Force and closing time of a plate inferred from its squeeze film

Problem

A polysilicon plate, immersed in rinse water after release, is pressed toward the substrate by an unknown constant force F. It has length L = 1000 µm and width W = 100 ± 1 µm. The model liquid has an assumed viscosity μ = 1.00 ± 0.03 mPa·s. These rounded readings of the gap h were made for the exercise:

t (ms) | h (µm)
20 | 1.51
50 | 1.20
100 | 0.92
300 | 0.58
1000 | 0.32

Each gap has uncertainty σ = 0.01 µm. Uncertainties are independent standard deviations, propagated to first order; L and t are taken as error-free. Find F, the gap h₀ at t = 0, and the time to reach h_c = 0.1 µm.

Forward model

Take a rigid plate parallel to the substrate, with h ≪ W ≪ L. The liquid is an incompressible Newtonian continuum without wall slip. Neglect the inertia of plate and liquid.

Let x run across the width from the centre, z upward from the substrate, and p be the pressure above ambient. The balance μ ∂²u/∂z² = dp/dx gives the velocity u = (dp/dx)z(z − h)/(2μ), and hence the flow per unit length

q = −(h³/(12μ)) dp/dx.

Volume conservation, ∂q/∂x = −dh/dt, with p = 0 at x = ±W/2 gives

p = (6μ/h³)(−dh/dt)(W²/4 − x²).

The pressure carries the load:

F = L∫p dx = −(μLW³/h³) dh/dt.

Integrating over time,

1/h² − 1/h₀² = bt, with b = 2F/(μLW³). (1)

The time to reach a gap h diverges as h → 0, so contact takes infinite time in this model.

Inversion

By (1), y = 1/h² is a straight line in t. Since dy = −2 dh/h³, each y has uncertainty 2σ/h³ and receives the inverse-variance weight w = h⁶/(4σ²). Summing over the readings, define

S = Σw, tₘ = Σwt/S, τ = t − tₘ, Q = Σwτ².

Because Σwτ = 0, minimising Σw(y − yₘ − bτ)² gives

yₘ = Σwy/S, b = Σwτy/Q.

Both are linear in the y values, whose variances are 1/w. Therefore

var(yₘ) = Σw/S² = 1/S,
var(b) = Σwτ²/Q² = 1/Q,
cov(yₘ, b) = Σwτ/(SQ) = 0.

The data give S = 3.87 × 10⁴ µm⁴, Q = 22.8 µm⁴·s², tₘ = 29.7 ms, yₘ = 0.524 µm⁻² and b = 9.09 ± 0.21 µm⁻²·s⁻¹. Every fitted gap lies within 2σ of its reading.

Model results and their errors

The initial gap is h₀ = (yₘ − btₘ)^(−1/2). Differentiating with respect to yₘ and b and adding the uncorrelated contributions in quadrature,

σ(h₀) = (h₀³/2)√(1/S + tₘ²/Q),

so h₀ = 1.98 ± 0.03 µm.

The force is F = μLW³b/2. Logarithmic differentiation gives

(σ(F)/F)² = 1/(Qb²) + (σ(μ)/μ)² + (3σ(W)/W)²,

so F = 4.54 ± 0.22 µN. The relative contributions, before squaring, are 2.3% from the gaps, 3.0% from viscosity and 3.0% from width. Width and viscosity each contribute more than the gap readings.

The closing time is t_c = tₘ + (1/h_c² − yₘ)/b, and the same differentiation gives

σ(t_c) = (1/b)√(1/S + (t_c − tₘ)²/Q).

With the premises holding down to h_c, t_c = 10.98 ± 0.25 s. This prediction uses the fitted line without μ, L or W, so errors in viscosity and width shift the inferred force but leave the closing time unchanged.

Time t and gap h both lie on logarithmic axes in the plot, which shows the five readings and the fitted law (1) with h₀ = 1.98 µm and b = 9.09 µm⁻²·s⁻¹. The fitted gap stays near h₀ at first and falls as t^(−1/2) once bt ≫ 1/h₀². It reaches h_c = 0.1 µm at about 11 times the time of the last reading, so the closing time is an extrapolation well beyond the data.

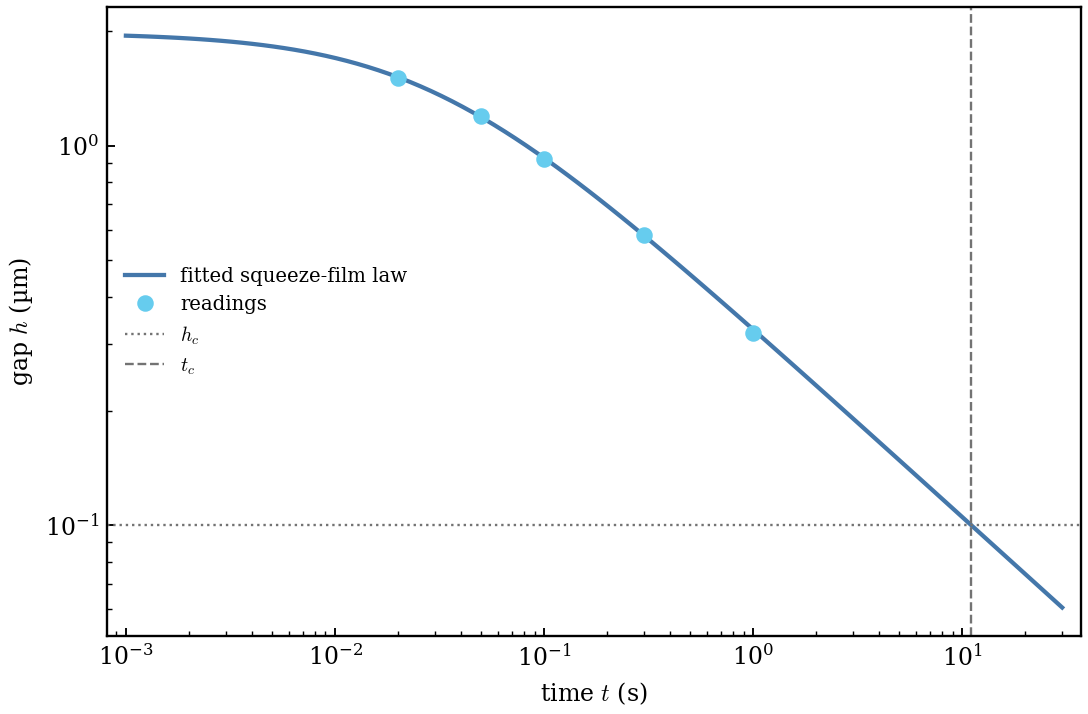

